# The Urey–Bradley field of XY₂ as a general valence field

## 1. Premises and conventions

I consider an isolated molecule XY₂ in which a central atom X is bonded to two equivalent atoms Y. Its shape is fixed by the bond lengths $r_1$, $r_2$ and by the angle $\theta$ between the bonds, measured in radians. The distance between the two Y atoms, the 1–3 distance, is $\rho$. I use four premises.

**Premise 1.** The nuclei move on a single potential-energy surface $V$, which is independent of the nuclear masses and unchanged by translation or rotation of the whole molecule.

**Premise 2.** The surface has the Urey–Bradley form, a sum of two bond terms, an angle term and a 1–3 term,

$$V=B(r_1)+B(r_2)+A(\theta)+U(\rho),\tag{1}$$

where $B$, $A$ and $U$ are smooth near the reference geometry.

**Premise 3.** The reference geometry $r_1=r_2=r$, $\theta=\alpha$ is a stationary point of the total $V$. The separate terms of (1) need not be stationary there. I take $0<\alpha<\pi$ in Sections 2 to 5 and $\alpha=\pi$ from Section 6 on.

**Premise 4.** The harmonic force field is the Taylor polynomial of second degree of $V$ about the reference geometry. The symbol $O(k)$ stands for terms of total degree $k$ and higher in the displacements.

The reference triangle is isosceles, and its bisector cuts it into two right triangles. With $q$ for the reference value of $\rho$, I therefore have

$$s=\sin\frac{\alpha}{2},\qquad t=\cos\frac{\alpha}{2},\qquad q=2rs.\tag{2}$$

The displacements are $\Delta r_i=r_i-r$, $\Delta\alpha=\theta-\alpha$ and $\Delta q=\rho-q$. I define six constants by derivatives at the reference geometry:

$$\begin{aligned}
K'&=\frac1r\frac{dB}{dr_i}, & H'&=\frac1{r^2}\frac{dA}{d\theta}, & F'&=\frac1q\frac{dU}{d\rho},\\
K&=\frac{d^2B}{dr_i^2}, & H&=\frac1{r^2}\frac{d^2A}{d\theta^2}, & F&=\frac{d^2U}{d\rho^2}.
\end{aligned}\tag{3}$$

The primes are labels, and all six constants have the dimension of force per length. A repulsive 1–3 interaction has $F'<0$. Expanding each term of (1) in its own argument, with $V_0$ for the reference energy, gives

$$\begin{aligned}
V-V_0={}&\sum_{i=1}^{2}\left[K'r\,\Delta r_i+\tfrac12K\,\Delta r_i^2\right]+H'r^2\Delta\alpha+\tfrac12Hr^2\Delta\alpha^2\\
&+F'q\,\Delta q+\tfrac12F\,\Delta q^2+O(3).
\end{aligned}\tag{4}$$

The general valence field is the most general quadratic form in the three independent displacements that is unchanged when the two bonds are exchanged. A symmetric $3\times3$ matrix has six independent elements, and the exchange equates two pairs of them, which leaves four. I write this form as

$$V_2=\tfrac12f_r\left(\Delta r_1^2+\Delta r_2^2\right)+f_{rr}\,\Delta r_1\Delta r_2+f_{r\alpha}\left(\Delta r_1+\Delta r_2\right)\Delta\alpha+\tfrac12f_\alpha\,\Delta\alpha^2.\tag{5}$$

In this convention each constant is a second derivative at the reference geometry:

$$f_r=\frac{\partial^2V}{\partial r_1^2},\quad f_{rr}=\frac{\partial^2V}{\partial r_1\partial r_2},\quad f_{r\alpha}=\frac{\partial^2V}{\partial r_1\partial\theta},\quad f_\alpha=\frac{\partial^2V}{\partial\theta^2}.\tag{6}$$

I do not scale the angle by a length in (5), so $f_r$ and $f_{rr}$ are forces per length, $f_{r\alpha}$ is a force and $f_\alpha$ is an energy.

## 2. The 1–3 distance to second order

Equation (4) contains four displacements, while the triangle has three degrees of freedom. To compare (4) with (5) I must eliminate $\Delta q$. Because (4) has a term linear in $\Delta q$, the second-order part of $\Delta q$ contributes to the harmonic field, and I need $\Delta q$ through that order.

The law of cosines gives $\rho^2=r_1^2+r_2^2-2r_1r_2\cos\theta$. I multiply $r_1^2+r_2^2$ by $\sin^2(\theta/2)+\cos^2(\theta/2)=1$ and insert $\cos\theta=\cos^2(\theta/2)-\sin^2(\theta/2)$. The coefficients of the squared sine and the squared cosine are then perfect squares:

$$\rho^2=P^2+Q^2,\qquad P=(r_1+r_2)\sin\frac\theta2,\qquad Q=(r_1-r_2)\cos\frac\theta2.\tag{7}$$

I introduce the sum $u=\Delta r_1+\Delta r_2$ and the difference $v=\Delta r_1-\Delta r_2$, whose squares are

$$u^2=\Delta r_1^2+\Delta r_2^2+2\Delta r_1\Delta r_2,\qquad v^2=\Delta r_1^2+\Delta r_2^2-2\Delta r_1\Delta r_2.\tag{8}$$

The half angle changes by $\Delta\alpha/2$, so Taylor's theorem gives

$$\sin\frac\theta2=s+\frac t2\,\Delta\alpha-\frac s8\,\Delta\alpha^2+O(3).$$

Multiplying by $r_1+r_2=2r+u$ and sorting by degree, I find

$$P=q+\left(su+rt\,\Delta\alpha\right)+\left(\frac t2\,u\,\Delta\alpha-\frac{rs}{4}\,\Delta\alpha^2\right)+O(3).$$

The other component is $Q=tv+O(2)$, which vanishes at the reference geometry. Since $P$ is close to $q>0$, I can expand the square root by the binomial series:

$$\rho=P\sqrt{1+\frac{Q^2}{P^2}}=P+\frac{Q^2}{2P}+O(4)=P+\frac{t^2v^2}{2q}+O(3).$$

In the last step I replaced $P$ by $q$ in the denominator, because the numerator is already of second degree. To put the second-order terms over a common denominator I use $q=2rs$, which gives $t/2=rst/q$ and $rs/4=r^2s^2/(2q)$. The result is $\Delta q=\delta_1+\delta_2+O(3)$, with

$$\delta_1=su+rt\,\Delta\alpha,\qquad \delta_2=\frac{1}{2q}\left[t^2v^2+2rst\,u\,\Delta\alpha-r^2s^2\Delta\alpha^2\right].\tag{9}$$

## 3. The equilibrium conditions

I insert (9) into (4) and collect the terms of first degree. They come from the two bond terms, the angle term and $F'q\,\delta_1$:

$$V_1=\left(K'r+F'qs\right)u+\left(H'r^2+F'qrt\right)\Delta\alpha.\tag{10}$$

By premise 3, $V_1$ vanishes for every displacement. The quantities $u$ and $\Delta\alpha$ can be varied independently, so each bracket is zero. With $q=2rs$ this gives

$$K'=-2s^2F',\qquad H'=-2st\,F'=-F'\sin\alpha.\tag{11}$$

Stationarity thus imposes two conditions on the three linear constants and leaves $F'$ free. If $F'<0$, then $K'$ and $H'$ are both positive: the 1–3 repulsion holds the bonds under a tension $K'r$ and holds the angle open against a restoring torque $H'r^2$. The independent parameters of the harmonic field are $K$, $H$, $F$ and $F'$.

## 4. The mapping

The terms in $K'$ and $H'$ are linear in the independent coordinates themselves, so they contribute nothing of second degree. The 1–3 term contributes twice, through $F'q\,\delta_2$ and through $\tfrac12F\delta_1^2$. The remaining pieces of $\tfrac12F\Delta q^2$, beginning with $F\delta_1\delta_2$, are $O(3)$. The factor $q$ in $F'q$ cancels the denominator of $\delta_2$, and the quadratic part of the energy is

$$\begin{aligned}
V_2={}&\tfrac12K\left(\Delta r_1^2+\Delta r_2^2\right)+\tfrac12Hr^2\Delta\alpha^2\\
&+\tfrac12F\left[s^2u^2+2rst\,u\,\Delta\alpha+r^2t^2\Delta\alpha^2\right]\\
&+\tfrac12F'\left[t^2v^2+2rst\,u\,\Delta\alpha-r^2s^2\Delta\alpha^2\right].
\end{aligned}\tag{12}$$

Two polynomials agree for all displacements when their coefficients agree, so I compare (12) with (5) one monomial at a time, using (8).

- The sum $\Delta r_1^2+\Delta r_2^2$ occurs in the bond term, in $u^2$ and in $v^2$, each time with a plus sign. Its coefficient is $\tfrac12(K+Fs^2+F't^2)$.
- The product $\Delta r_1\Delta r_2$ occurs with the factor $+2$ in $u^2$ and $-2$ in $v^2$. Its coefficient is $Fs^2-F't^2$.
- The product $u\,\Delta\alpha$ occurs with the same factor in both square brackets. Its coefficient is $rst(F+F')$.
- The square $\Delta\alpha^2$ occurs in the angle term and in both square brackets. Its coefficient is $\tfrac12r^2(H+Ft^2-F's^2)$.

The general valence constants are therefore

$$\boxed{\begin{aligned}
f_r&=K+Fs^2+F't^2,\\
f_{rr}&=Fs^2-F't^2,\\
f_{r\alpha}&=rst\,(F+F'),\\
f_\alpha&=r^2\left(H+Ft^2-F's^2\right).
\end{aligned}}\tag{13}$$

These relations hold under premises 1 to 4 for any smooth $B$, $A$ and $U$. Neither $K$ nor $H$ appears in $f_{rr}$ or $f_{r\alpha}$, so both interaction constants arise from the 1–3 term. Every $F'$ in (13) comes from $\delta_2$ and would be lost if I linearised $\Delta q$.

**A check without the square root.** For $U=\tfrac12k\rho^2$ the definitions (3) give $F=F'=k$. The law of cosines makes this term equal to $\tfrac12k(r_1^2+r_2^2-2r_1r_2\cos\theta)$, which I can differentiate directly according to (6). Its contributions to $f_r$, $f_{rr}$, $f_{r\alpha}$ and $f_\alpha$ are $k$, $-k\cos\alpha$, $kr\sin\alpha$ and $kr^2\cos\alpha$. Equation (13) gives $k(s^2+t^2)$, $k(s^2-t^2)$, $2krst$ and $kr^2(t^2-s^2)$, and these are the same four quantities by the double-angle formulas.

**Stability.** Solving (8) for $\Delta r_1^2+\Delta r_2^2$ and $\Delta r_1\Delta r_2$ turns (5) into

$$V_2=\tfrac14(f_r+f_{rr})\,u^2+f_{r\alpha}\,u\,\Delta\alpha+\tfrac12f_\alpha\,\Delta\alpha^2+\tfrac14(f_r-f_{rr})\,v^2,\tag{14}$$

where, by (13), $f_r+f_{rr}=K+2Fs^2$ and $f_r-f_{rr}=K+2F't^2$. The antisymmetric stretch $v$ is decoupled from the other two coordinates. Its stiffness does not contain $F$, because $v$ is absent from $\delta_1$. Sylvester's criterion, applied to the block of $u$ and $\Delta\alpha$, shows that $V_2$ is positive definite precisely when

$$\begin{gathered}
K+2F't^2>0,\qquad K+2Fs^2>0,\\
(K+2Fs^2)(H+Ft^2-F's^2)>2s^2t^2(F+F')^2.
\end{gathered}\tag{15}$$

## 5. The inverse mapping for a bent molecule

At fixed geometry (13) is a linear map, which I write with entries of equal dimension:

$$\begin{pmatrix}f_r\\ f_\alpha/r^2\\ f_{rr}\\ f_{r\alpha}/r\end{pmatrix}=
\begin{pmatrix}1&0&s^2&t^2\\ 0&1&t^2&-s^2\\ 0&0&s^2&-t^2\\ 0&0&st&st\end{pmatrix}
\begin{pmatrix}K\\ H\\ F\\ F'\end{pmatrix}.\tag{16}$$

The matrix is block triangular, so its determinant is that of the lower right block, $s^3t+st^3=st=\tfrac12\sin\alpha$. This is nonzero for $0<\alpha<\pi$, and the map can be inverted.

The last row gives $F+F'=f_{r\alpha}/(rst)$. Adding $t^2$ times this equation to the third row eliminates $F'$, and subtracting the third row from $s^2$ times this equation eliminates $F$. I then insert $F$ and $F'$ into the first two rows and use $s^4-t^4=s^2-t^2=-\cos\alpha$ and $2st=\sin\alpha$:

$$\begin{aligned}
F&=f_{rr}+\frac ts\,\frac{f_{r\alpha}}r, & K&=f_r+f_{rr}\cos\alpha-\frac{f_{r\alpha}}r\sin\alpha,\\
F'&=-f_{rr}+\frac st\,\frac{f_{r\alpha}}r, & H&=\frac{f_\alpha}{r^2}-f_{rr}-2\,\frac{f_{r\alpha}}r\cot\alpha.
\end{aligned}\tag{17}$$

Each set of four valence constants of a bent XY₂ molecule thus corresponds to one set $K$, $H$, $F$, $F'$, with $K'$ and $H'$ supplied by (11). As long as $F'$ is free, the Urey–Bradley form places no restriction on the harmonic field.

A restriction appears when the shape of $U$ ties $F'$ to $F$. For an inverse-power repulsion $U=U_q(q/\rho)^n$ with $U_q>0$ and $n>0$, the definitions (3) give

$$F'=-\frac{nU_q}{q^2},\qquad F=\frac{n(n+1)U_q}{q^2},\qquad F'=-\frac{F}{n+1}.\tag{18}$$

Then $F+F'=nF/(n+1)$ and $Fs^2-F't^2=F(1+ns^2)/(n+1)$. Both interaction constants are positive, and their ratio is fixed by the angle and the exponent:

$$\frac{f_{r\alpha}}{r\,f_{rr}}=\frac{n\,st}{1+ns^2}.\tag{19}$$

## 6. The linear limit

At $\alpha=\pi$ the angle $\theta$ lies at the end of its range, and the molecule can bend in two perpendicular planes, so I repeat the expansion in suitable coordinates. I place X at the origin, the first Y atom at $z=r$ and the second at $z=-r$. The Cartesian displacements are $(x_j,y_j,z_j)$, with $j=0$ for X and $j=1,2$ for the Y atoms. The deviation from linearity is $\beta=\pi-\theta$.

The unit vectors $\mathbf e_1$ and $\mathbf e_2$ pointing from X to the Y atoms satisfy

$$|\mathbf e_1+\mathbf e_2|^2=2+2\cos\theta=4\sin^2\frac\beta2=\beta^2+O(4).$$

To first order their $z$ components are $+1$ and $-1$, and their transverse components are $(x_i-x_0)/r$ and $(y_i-y_0)/r$. Adding the two vectors, I obtain

$$\beta^2=\beta_x^2+\beta_y^2+O(3),\qquad \beta_x=\frac{x_1+x_2-2x_0}{r},\qquad \beta_y=\frac{y_1+y_2-2y_0}{r}.\tag{20}$$

A term of $A$ proportional to $\beta$ would be a cone over the plane of $\beta_x$ and $\beta_y$, with no derivative at the reference geometry. For the linear molecule I therefore read premise 2 as requiring $A$ to be a smooth function of $\beta^2$, so that $A=A(\pi)+\tfrac12Hr^2\beta^2+O(4)$. This means $H'=0$, which is also the value of (11) at $t=0$.

In (7) I now have $P=(2r+u)\cos(\beta/2)$ and $Q=v\sin(\beta/2)$. Here $Q$ is of second degree, so $Q^2/(2P)$ is $O(4)$. With $q=2r$ and $\cos(\beta/2)=1-\beta^2/8+O(4)$, the 1–3 displacement is

$$\Delta q=u-\frac r4\,\beta^2-\frac18\,u\beta^2+O(4).\tag{21}$$

Substitution into (4) gives

$$V-V_0=(K'+2F')\,ru+\tfrac12K\left(\Delta r_1^2+\Delta r_2^2\right)+\tfrac12Fu^2+\tfrac12(H-F')\,r^2\beta^2+O(3).\tag{22}$$

Stationarity requires $K'=-2F'$. Comparing the remaining terms with (5), with $\beta^2$ in place of $\Delta\alpha^2$, I find

$$\boxed{f_r=K+F,\qquad f_{rr}=F,\qquad f_{r\alpha}=0,\qquad f_\alpha=r^2(H-F').}\tag{23}$$

These are the values of (13) at $s=1$, $t=0$, so the mapping extends continuously to the linear molecule, with the same $f_\alpha$ for both bending planes. The field is positive definite when $K>0$, $K+2F>0$ and $H>F'$. A repulsive 1–3 term therefore gives the linear molecule a positive bending stiffness even if $H=0$.

The inverse mapping does not extend to this limit, since the determinant of (16) vanishes at $\alpha=\pi$. I can still recover $F=f_{rr}$ and $K=f_r-f_{rr}$. The constants $H$ and $F'$, however, enter through their difference, and for any $\lambda$ the replacement

$$H\to H+\lambda,\qquad F'\to F'+\lambda,\qquad K'\to K'-2\lambda$$

preserves both the equilibrium and the whole harmonic field.

The two constants separate at third order. In the expansion of (1), the monomial $u\beta^2$ receives $-\tfrac14rF'$ from $F'q\,\Delta q$ and $-\tfrac14rF$ from the cross term in $\tfrac12F\Delta q^2$, both by (21). The cubic term of $U$ is proportional to $u^3$ at this order, and neither $B$ nor $A$ mixes stretching with bending. Hence

$$f_{r\beta\beta}\equiv\frac{\partial^3V}{\partial r_1\,\partial\beta^2}=-\frac r2\,(F+F').\tag{24}$$

For a surface of the form (1), this cubic constant together with (23) determines all four parameters.

## 7. The bending constant from Cartesian displacements

I can obtain the combination $H-F'$ without using (21). Two atoms a distance $d$ apart on the axis, given a relative transverse displacement $\xi$, are separated by $\sqrt{d^2+\xi^2}=d+\xi^2/(2d)+O(4)$. A pair energy therefore changes by $\xi^2/2$ times its slope divided by $d$. By (3), this quotient is $K'$ for a bond and $F'$ for the 1–3 pair.

For displacements along $x$ I write $a_1=x_1-x_0$ and $a_2=x_2-x_0$, so that $x_1-x_2=a_1-a_2$ and $r\beta_x=a_1+a_2$. The quadratic energy of the two bonds, the 1–3 pair and the angle is

$$V_\perp=\tfrac12K'\left(a_1^2+a_2^2\right)+\tfrac12F'(a_1-a_2)^2+\tfrac12H(a_1+a_2)^2.$$

The identity $2(a_1^2+a_2^2)=(a_1+a_2)^2+(a_1-a_2)^2$ brings this to the form

$$V_\perp=\tfrac12\left(H+\tfrac12K'\right)(a_1+a_2)^2+\tfrac14\left(K'+2F'\right)(a_1-a_2)^2.\tag{25}$$

A small rigid rotation has $a_1=-a_2$, and the equilibrium condition $K'=-2F'$ makes its quadratic energy vanish. The same condition turns the first term into $\tfrac12(H-F')r^2\beta_x^2$, in agreement with (23). In these coordinates the contribution $-F'$ is the transverse stiffness of the bonds, which the 1–3 repulsion keeps under tension.

## 8. Harmonic frequencies of the linear molecule

I give the atoms the masses $m_0=m_X$ and $m_1=m_2=m_Y$. Since the linear term of (22) vanishes, first-order expressions for the internal coordinates suffice in the quadratic energy. These are $\Delta r_1=z_1-z_0$ and $\Delta r_2=z_0-z_2$, so that $u=z_1-z_2$ and $v=z_1+z_2-2z_0$. Equations (14), (20) and (23) then give

$$V_2=\tfrac14(K+2F)\,u^2+\tfrac14K\,v^2+\tfrac12(H-F')\left[(r\beta_x)^2+(r\beta_y)^2\right].$$

This is a sum of four terms $\tfrac12\kappa_aw_a^2$, in which each $w_a=\sum_kc_{ak}\xi_k$ is a linear combination of the nine Cartesian displacements $\xi_k$. With $m_k$ for the mass of the atom to which $\xi_k$ belongs, Newton's equations read $m_k\ddot\xi_k=-\sum_b\kappa_bw_bc_{bk}$. I multiply by $c_{ak}/m_k$ and sum over $k$:

$$\ddot w_a=-\sum_bG_{ab}\,\kappa_bw_b,\qquad G_{ab}=\sum_k\frac{c_{ak}c_{bk}}{m_k}.$$

Coordinates along different Cartesian axes share no $\xi_k$, so their $G_{ab}$ is zero. In the atom order $0,1,2$, the coefficients of $u$ are $(0,1,-1)$ and those of $v$ are $(-2,1,1)$, and their cross element is $1/m_Y-1/m_Y=0$. The matrix $G$ is thus diagonal, and each $w_a$ oscillates with $\omega_a^2=G_{aa}\kappa_a$.

For $u$ the diagonal element is $2/m_Y$. For each of $v$, $r\beta_x$ and $r\beta_y$ it is $2/m_Y+4/m_X=2/\mu$, where I define $1/\mu=1/m_Y+2/m_X$. Labelling the symmetric stretch 1, the doubly degenerate bend 2 and the antisymmetric stretch 3, I obtain

$$\omega_1^2=\frac{K+2F}{m_Y},\qquad \omega_2^2=\frac{2(H-F')}{\mu},\qquad \omega_3^2=\frac K\mu.\tag{26}$$

Solving for the force constants gives

$$K=\mu\omega_3^2,\qquad F=\tfrac12\left(m_Y\omega_1^2-\mu\omega_3^2\right),\qquad H-F'=\tfrac12\mu\omega_2^2.\tag{27}$$

By premise 1 a change of isotope leaves the force field unchanged, so harmonic frequencies of further isotopic species cannot separate $H$ from $F'$ either.

## 9. Numerical illustration: a model of linear CO₂

I take X = C and Y = O with the given masses $m_X$ = 12 amu and $m_Y$ = 16 amu, and I set $\alpha=\pi$. The assumed parameters of the model are the bond length $r$ = 1.2 Å, the constants $K$ = 1400 N/m, $H$ = 50 N/m and $F$ = 100 N/m, and an inverse-power repulsion between the oxygen atoms with the assumed exponent $n$ = 9. All numbers below are results of this model.

The oxygen atoms are $q$ = 2.40 Å apart. Equation (18) gives $F'$ = −10 N/m and $U_q$ = 0.399 eV. Equilibrium requires $K'$ = 20 N/m, so each bond carries a tension $K'r$ = 1.50 eV/Å. The mapping (23) gives $f_{r\alpha}=0$ and

- $f_r$ = 1500 N/m,
- $f_{rr}$ = 100 N/m,
- $f_\alpha/r^2$ = 60 N/m, or $f_\alpha$ = 5.39 eV per squared radian.

The three stability conditions of Section 6 are satisfied. The term $-F'$ supplies 16.7 % of the bending constant.

The plot below shows how these values arise as the limit of the bent molecule: it gives the 1–3 contributions to the four valence constants (13) as functions of the reference angle $\alpha$, with $F$ = 100 N/m and $F'$ = −10 N/m held fixed and with $K'$ and $H'$ following (11). As the molecule straightens, $f_r-K$ and $f_{rr}$ rise to the common value $F$, while $f_{r\alpha}/r$ passes through a maximum at $\alpha=\pi/2$ and vanishes at $\alpha=\pi$. The contribution to the bending constant falls as the curvature $F$ drops out of it, and only $-F'$ = 10 N/m remains in the linear molecule.

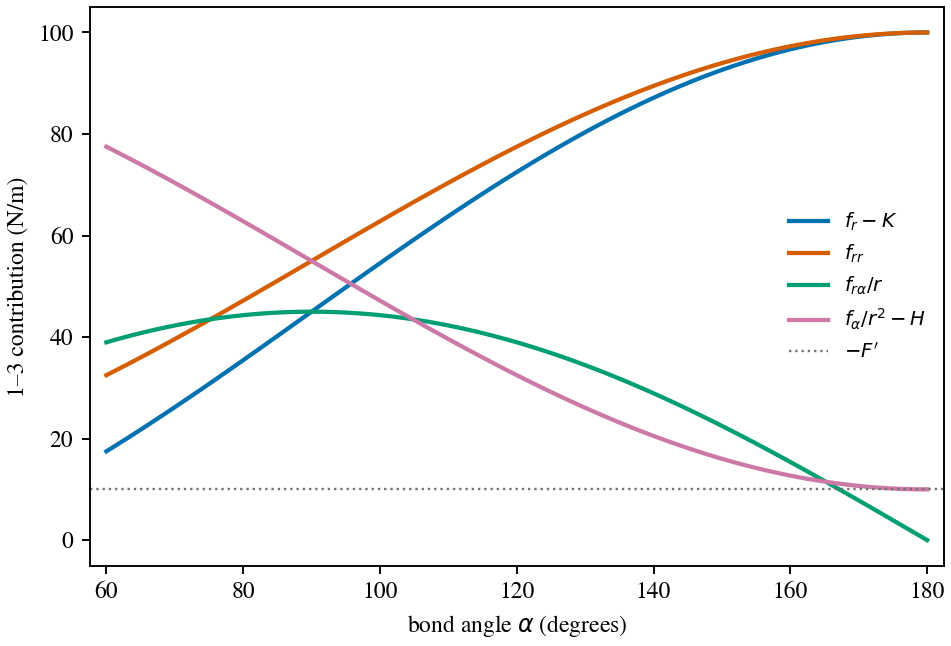

I convert (26) to wavenumbers by $\tilde\nu=\omega/(2\pi c)$, with $c$ the speed of light. In the second and third rows of the table I remove first $F'$ and then $F$ as well, keeping $r$, $K$ and $H$ fixed and setting $K'=0$ to maintain equilibrium.

| 1–3 constants retained | $\tilde\nu_1$ (cm⁻¹) | $\tilde\nu_2$ (cm⁻¹) | $\tilde\nu_3$ (cm⁻¹) |
|---|---|---|---|
| $F$ and $F'$ | 1303 | 683.2 | 2334 |
| $F$ alone | 1303 | 623.7 | 2334 |
| neither | 1219 | 623.7 | 2334 |

The curvature $F$ raises the symmetric stretch by the factor $\sqrt{1+2F/K}$, an increase of 6.9 %. The slope $F'$ raises the bend by the factor $\sqrt{1-F'/H}$, an increase of 9.5 %. The antisymmetric stretch is the same in all three rows.

To check these values without the mapping, I use a complete surface that has the same six constants (3):

$$V=\tfrac12K\left[(r_1-r_b)^2+(r_2-r_b)^2\right]+Hr^2(1+\cos\theta)+U_q\left(\frac q\rho\right)^n.\tag{28}$$

The slope of a bond term at $r$ must equal $K'r$, which fixes the unstrained length $r_b=r(1-K'/K)$ = 1.183 Å. The repulsion thus stretches each bond by 0.0171 Å.

I express (28) in Cartesian coordinates and take its second derivatives at the reference geometry. The reflections $x\to-x$ and $y\to-y$ leave $V$ unchanged, so the Hessian splits into three $3\times3$ blocks, and the two transverse blocks are equal by axial symmetry. After mass weighting, the axial block has one zero eigenvalue and the wavenumbers 1303 cm⁻¹ and 2334 cm⁻¹. Each transverse block has two zero eigenvalues and the wavenumber 683.2 cm⁻¹. The five zeros belong to the three translations and two rotations, and the nonzero values reproduce the first row of the table.

A second parameter set, with $F'=K'=0$, $H$ = 60 N/m and unchanged $K$ and $F$, has the same valence constants (23) and therefore the same three wavenumbers. The cubic constant (24) distinguishes the two sets: $f_{r\beta\beta}$ is −3.37 eV/Å for the model with the inverse-power repulsion and −3.74 eV/Å for the second set.